\section*{Apparent Arrhenius barrier and false attempt frequency}

\paragraph{``The slope is the barrier.''}
Let a free layer leave one of its two magnetic wells at the rate
\begin{equation}
\Gamma(T)=f_0\,e^{-E(T)/kT},\qquad \beta=\frac{1}{kT},
\label{rate}
\end{equation}
with $f_0$ independent of temperature and $E(T)$ differentiable. An Arrhenius plot has $\ln\Gamma$ as ordinate and $-\beta$ as abscissa. Its local slope is the derivative of the product $\beta E$, not of $\beta$ alone:
\begin{equation}
E_{\mathrm{app}}=\frac{d\ln\Gamma}{d(-\beta)}=\frac{d(\beta E)}{d\beta}=E+\beta\frac{dE}{d\beta}.
\end{equation}
Since $d\beta/dT=-1/(kT^2)$, the operator $\beta\,d/d\beta$ equals $-T\,d/dT$, and
\begin{equation}
E_{\mathrm{app}}=E-T\frac{dE}{dT}.
\label{slope}
\end{equation}
A barrier that falls on heating therefore gives a slope larger than the barrier.

\paragraph{``The intercept is the attempt frequency.''}
The intercept belongs to the tangent, not to the curve. The tangent drawn at $\beta$ reaches the ordinate $\ln f_{\mathrm{app}}=\ln\Gamma+\beta E_{\mathrm{app}}$ at infinite temperature. Inserting (\ref{rate}) and (\ref{slope}) cancels $\beta E$ and leaves
\begin{equation}
f_{\mathrm{app}}=f_0\exp\left[-\frac{1}{k}\frac{dE}{dT}\right].
\label{intercept}
\end{equation}
The derivative is divided by $k$ and then exponentiated, so a change of barrier by $k$ times one kelvin per kelvin already costs a factor $e$.

\paragraph{``Where does the missing energy go?''}
Let $E$ be the difference, saddle minus well, of a free energy $F=U-TS$ taken at a fixed direction of the magnetisation, with a Hamiltonian that does not contain $T$. Then $dF/dT=-S$ at fixed direction, and (\ref{slope}) and (\ref{intercept}) become
\begin{equation}
E_{\mathrm{app}}=\Delta U,\qquad f_{\mathrm{app}}=f_0\,e^{\Delta S/k}.
\label{thermo}
\end{equation}
The slope reads the energy difference, and the intercept collects the entropy difference. The rate contains both, through $\Delta U-T\Delta S=E$.

\paragraph{``A model that can be solved.''}
Take a model free layer diluted with Mo. The Mo atoms are assumed to carry no moment, and the dilution is assumed to leave two kinds of magnetic spin: spins locked to a common axis $\mathbf n$, and loose spins, each bonded to one locked spin. The layer has $N$ such pairs. A loose spin points along $\sigma\mathbf n$ with $\sigma=\pm1$. For unit spin vectors, let the bond energy be $-J\,\mathbf S_1\cdot\mathbf S_2-K\,S_{1z}S_{2z}$ with $J,K>0$. If $\theta$ is the angle between $\mathbf n$ and the easy axis $z$, one pair has the two levels
\begin{equation}
\varepsilon_\sigma(\theta)=-\sigma\,(J+K\cos^2\theta),\qquad \sigma=\pm1 .
\label{levels}
\end{equation}
A weak exchange $J$, comparable with $kT$, plays the part of a low Curie temperature: heating reverses loose spins and reduces the moment. One pair suffices to show the result, and $N$ independent pairs with a common axis multiply every extensive quantity by $N$.

\paragraph{``The barrier of the model.''}
Assume that the loose spins stay in equilibrium at each $\theta$ while $\mathbf n$ turns. The sum over the two levels gives
\begin{equation}
F(\theta)=-NkT\ln\left[2\cosh\frac{J+K\cos^2\theta}{kT}\right].
\end{equation}
This decreases as $\cos^2\theta$ grows, so the wells lie at $\theta=0$ and $\pi$ and the barrier top at $\theta=\pi/2$. With $A=J+K$,
\begin{equation}
E(T)=F(\pi/2)-F(0)=NkT\ln\frac{\cosh(A/kT)}{\cosh(J/kT)} .
\label{barrier}
\end{equation}
It tends to $NK$ as $T\to0$. All angular factors of the crossing are put into the constant $f_0$.

\paragraph{``Compare, do not just differentiate.''}
The slope can be found without (\ref{slope}). The mean energy of the levels (\ref{levels}) is $-J\tanh\beta J$ per pair at the top and $-A\tanh\beta A$ in the well. Their difference is
\begin{equation}
\Delta U=N\left[A\tanh\beta A-J\tanh\beta J\right].
\label{du}
\end{equation}
Applying $E-T\,dE/dT$ to (\ref{barrier}) cancels the logarithm and returns the same expression. The two-level model thus satisfies the general statement at every temperature $T>0$, with no expansion in $K$. The intercept follows as
\begin{equation}
\ln\frac{f_{\mathrm{app}}}{f_0}=N\left[\beta A\tanh\beta A-\beta J\tanh\beta J-\ln\frac{\cosh\beta A}{\cosh\beta J}\right].
\label{fmodel}
\end{equation}

\paragraph{``Put numbers in.''}
The assumed parameters are $J=$ 30 meV, $K=$ 1 meV, $N=$ 1600 and $f_0=$ 10⁹ s$^{-1}$. At 300 K the ratio $J/kT$ is 1.16. Equations (\ref{barrier}), (\ref{du}), (\ref{fmodel}) and (\ref{rate}) give the following values.

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $E$ (eV) & $E_{\mathrm{app}}$ (eV) & $f_{\mathrm{app}}$ (s$^{-1}$) & $\Gamma$ (s$^{-1}$)\\
\hline
300 & 1.32 & 1.92 & 1.01 × 10¹⁹ & 5.78 × 10⁻¹⁴\\
350 & 1.23 & 1.89 & 4.14 × 10¹⁸ & 2.22 × 10⁻⁹\\
400 & 1.13 & 1.84 & 7.49 × 10¹⁷ & 5.14 × 10⁻⁶
\end{tabular}
\end{center}

At 300 K the intercept exceeds the attempt frequency by a factor 1.01 × 10¹⁰. Nothing in the model attempts the barrier at that frequency; the factor is $e^{\Delta S/k}$ with $\Delta S/k=$ 23.0, the entropy that 1600 loose spins gain when half the splitting of their levels shrinks from $A$ to $J$.

\paragraph{``The slope cannot exceed the cold barrier.''}
It can. Writing the differences in (\ref{barrier}) and (\ref{du}) as integrals over the exchange $j$ gives
\begin{equation}
E=N\int_J^{A}\tanh(\beta j)\,dj,\qquad
E_{\mathrm{app}}=N\int_J^{A}h(\beta j)\,dj,
\label{integrals}
\end{equation}
with
\begin{equation}
h(x)=\tanh x+\frac{x}{\cosh^2x},\qquad
h'(x)=\frac{2(1-x\tanh x)}{\cosh^2x}.
\end{equation}
The second term of $h$ is positive for $x>0$. Hence $E_{\mathrm{app}}>E$ and $f_{\mathrm{app}}>f_0$ at every finite temperature of this model. Since $x\tanh x$ increases for $x>0$, $h$ has one maximum there, at the root $x_*$ of $x\tanh x=1$. At this point $\tanh x_*=1/x_*$ and $1/\cosh^2x_*=1-1/x_*^2$, so $h(x_*)=x_*$ and
\begin{equation}
E_{\mathrm{app}}\le x_*\,NK,\qquad x_*=\mbox{1.1997} .
\end{equation}
At 300 K the ratio $E_{\mathrm{app}}/(NK)$ is 1.1995, while $E/(NK)$ is 0.827. The slope overstates even the barrier at absolute zero, which is 1.60 eV.

\paragraph{``The plot is straight, so the barrier is constant.''}
Differentiating (\ref{slope}) gives
\begin{equation}
\frac{dE_{\mathrm{app}}}{dT}=-T\,\frac{d^2E}{dT^2}.
\label{curvature}
\end{equation}
The first derivative of $E$ has dropped out. A barrier linear in temperature, $E=E_0-sT$ with constant $s$, gives a perfectly straight plot with slope $E_0$ and intercept $\ln f_0+s/k$. Straightness tests the second derivative of the barrier and says nothing about the first. In the table the barrier falls by 14.3 percent from 300 K to 400 K, and the slope by 4.21 percent.

\paragraph{``With a false prefactor, extrapolation must fail.''}
Fit a line through the two rates at 350 K and 400 K. Its slope is the average of the local slope over $\beta$:
\begin{equation}
E_{\mathrm{fit}}=\frac{1}{\beta_1-\beta_2}\int_{\beta_2}^{\beta_1}E_{\mathrm{app}}\,d\beta ,
\end{equation}
where $\beta_1$ belongs to 350 K and $\beta_2$ to 400 K. The model gives $E_{\mathrm{fit}}=$ 1.87 eV and a fitted prefactor of 1.83 × 10¹⁸ s$^{-1}$. Carried down to 300 K, this pair predicts a rate 1.25 times the model's rate. The two false numbers compensate because together they reproduce the model's rates at 350 K and 400 K, and from 350 K down to 300 K the local slope exceeds $E_{\mathrm{fit}}$ by at most 2.67 percent.

The sign of the remaining error follows from $h$. At 300 K the largest argument in (\ref{integrals}), $\beta A=$ 1.1991, is still below $x_*$. Hence $h$ increases with $\beta$ over the whole range from 400 K to 300 K, the true slope between 300 K and 350 K exceeds $E_{\mathrm{fit}}$, and the line predicts too high a rate at 300 K.

\paragraph{``Keep the slope, but use a sensible $f_0$.''}
This breaks the compensation. Combining $E_{\mathrm{app}}$ with the true $f_0$ gives
\begin{equation}
f_0\,e^{-\beta E_{\mathrm{app}}}=\Gamma\,e^{-\Delta S/k}.
\end{equation}
At 300 K the predicted mean lifetime $1/\Gamma$ is then too long by the factor 1.01 × 10¹⁰. Two consistent choices are the pair $(E_{\mathrm{app}},f_{\mathrm{app}})$ near the temperature of the tangent, and the pair $(E,f_0)$ at one temperature. If $f_0$ is known independently, a single rate gives the barrier as $E=kT\ln(f_0/\Gamma)$.

\paragraph{``Compensation reveals a common temperature.''}
Consider layers that differ in $N$ alone, with the same $J$, $K$ and $f_0$, and draw all tangents at the same $T$. Both $\Delta U$ and $\Delta S$ are proportional to $N$, so their ratio $T_c=\Delta U/\Delta S$ is shared. Equation (\ref{thermo}) then gives
\begin{equation}
\ln f_{\mathrm{app}}=\ln f_0+\frac{E_{\mathrm{app}}}{kT_c}.
\end{equation}
This is the compensation rule: the logarithm of the fitted prefactor rises linearly with the fitted barrier. For tangents at 300 K, a second layer with an assumed $N=$ 1200 has $E_{\mathrm{app}}=$ 1.44 eV and $f_{\mathrm{app}}=$ 3.18 × 10¹⁶ s$^{-1}$, against 1.92 eV and 1.01 × 10¹⁹ s$^{-1}$ for the first.

The tangents cross at $T_c=$ 967 K, at the rate $f_0$. The rates themselves do not cross there. By (\ref{barrier}), $\ln(\Gamma/f_0)$ is $-N$ times a positive logarithm at every finite temperature, so the layer with more pairs is the slower one throughout. At $T_c$ the first layer still has $E/kT=$ 6.73. The curves approach each other as $\beta\to0$, where
\begin{equation}
\ln\frac{\Gamma}{f_0}=-\frac{NK(A+J)\beta^2}{2}+O(\beta^4).
\end{equation}
The true curve thus ends at $\ln f_0$ with zero slope, while its tangent at 300 K ends at $\ln f_{\mathrm{app}}$.

The plot below shows $\ln(\Gamma/f_0)$ against $\beta$ for the layers with $N=$ 1600 and $N=$ 1200, both with $J=$ 30 meV and $K=$ 1 meV, together with their tangents at 300 K. The tangents cross at $\beta=1/kT_c$, where the two rates are still apart. The rate curves bend away below their tangents as $\beta$ decreases and meet only at $\beta=0$.

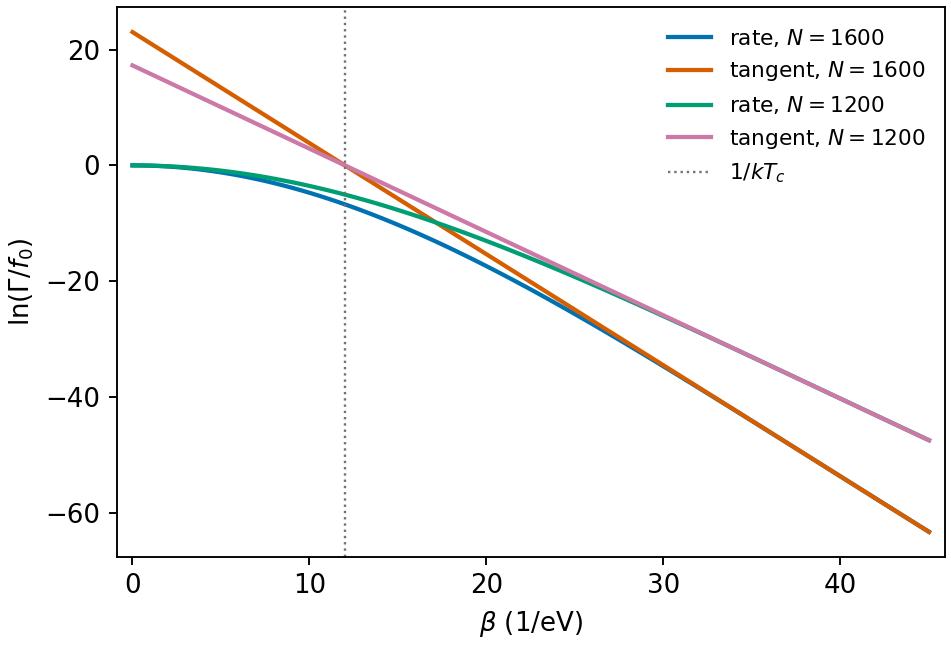

\paragraph{``Perhaps $f_0$ varies instead.''}
Replace the constant by $f_0(T)=cT^p$, with $c$ and $p$ constant. Since $kT^2\,d\ln f_0/dT=pkT$, the tangent at $T$ changes to
\begin{equation}
E_{\mathrm{app}}=E-T\frac{dE}{dT}+pkT,\qquad
f_{\mathrm{app}}=f_0(T)\,e^{p}\exp\left[-\frac1k\frac{dE}{dT}\right].
\end{equation}
For $p=1$ at 300 K the slope gains 0.0259 eV and the intercept a factor $e$. The varying barrier of the model contributes 0.595 eV and the factor 1.01 × 10¹⁰.